Put a thousand electric charges in one region and a thousand in another, and there are a million pair energies to work out. Yet far-apart charges affect each other so smoothly that a few of those energies can stand in for the rest. Here is the trick on a line, with equal unit charges: "targets" sit between 0 and 2 bohr, "sources" between 5 and 8 bohr, and each pair's energy is one divided by its distance. We want the energies of a target at 0.5 bohr with every source, using as few of them as possible.

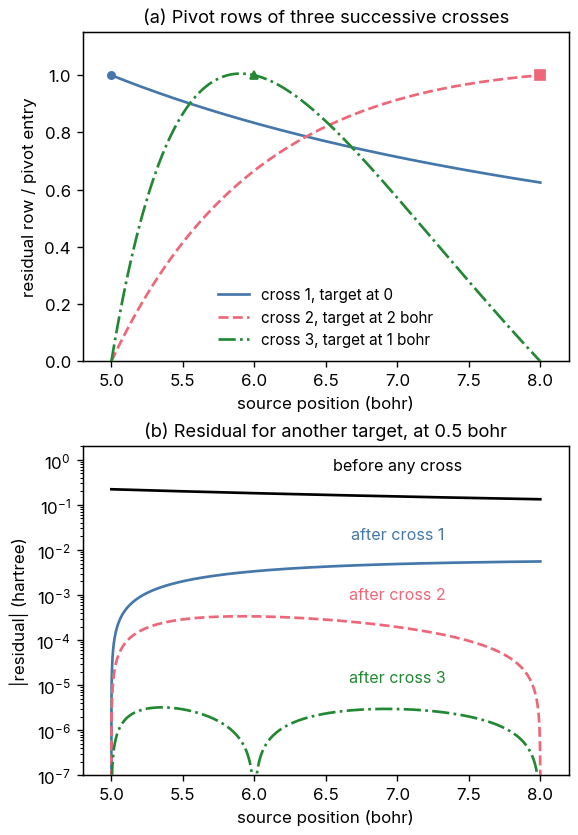

**One shape.** Borrow the blue curve in (a), which belongs to the target at 0. Scale it to match our target at source position 5, where the energy is 1/4.5 = 0.222 hartree. To predict the energy at 8, multiply 0.222 by the height of the blue curve's right end. You get about 0.139; the true value is 1/7.5 = 0.133. The miss, roughly 0.006, is where the blue curve in (b) ends.

**A correction that does no harm.** The dashed curve in (a) repairs the miss at 8. Since it starts from zero at 5, it leaves the match there untouched. In (b), the dashed error now plunges at both ends.

**One more.** Look at where the green curve in (a) touches zero: at exactly the two places already repaired. Its triangle marks the next repair, and directly below, in (b), the green error has a new plunge.

Between the plunges nothing was matched, yet the error stays low there too. Compare the tops of the green arches with the black line: the error has shrunk by nearly five powers of ten. For our target, we used just three true energies, those at 5, 6 and 8. The shapes came from other targets.

For a thousand charges on each side, three such steps would read three rows and three columns of the energy table: about 6000 entries out of a million.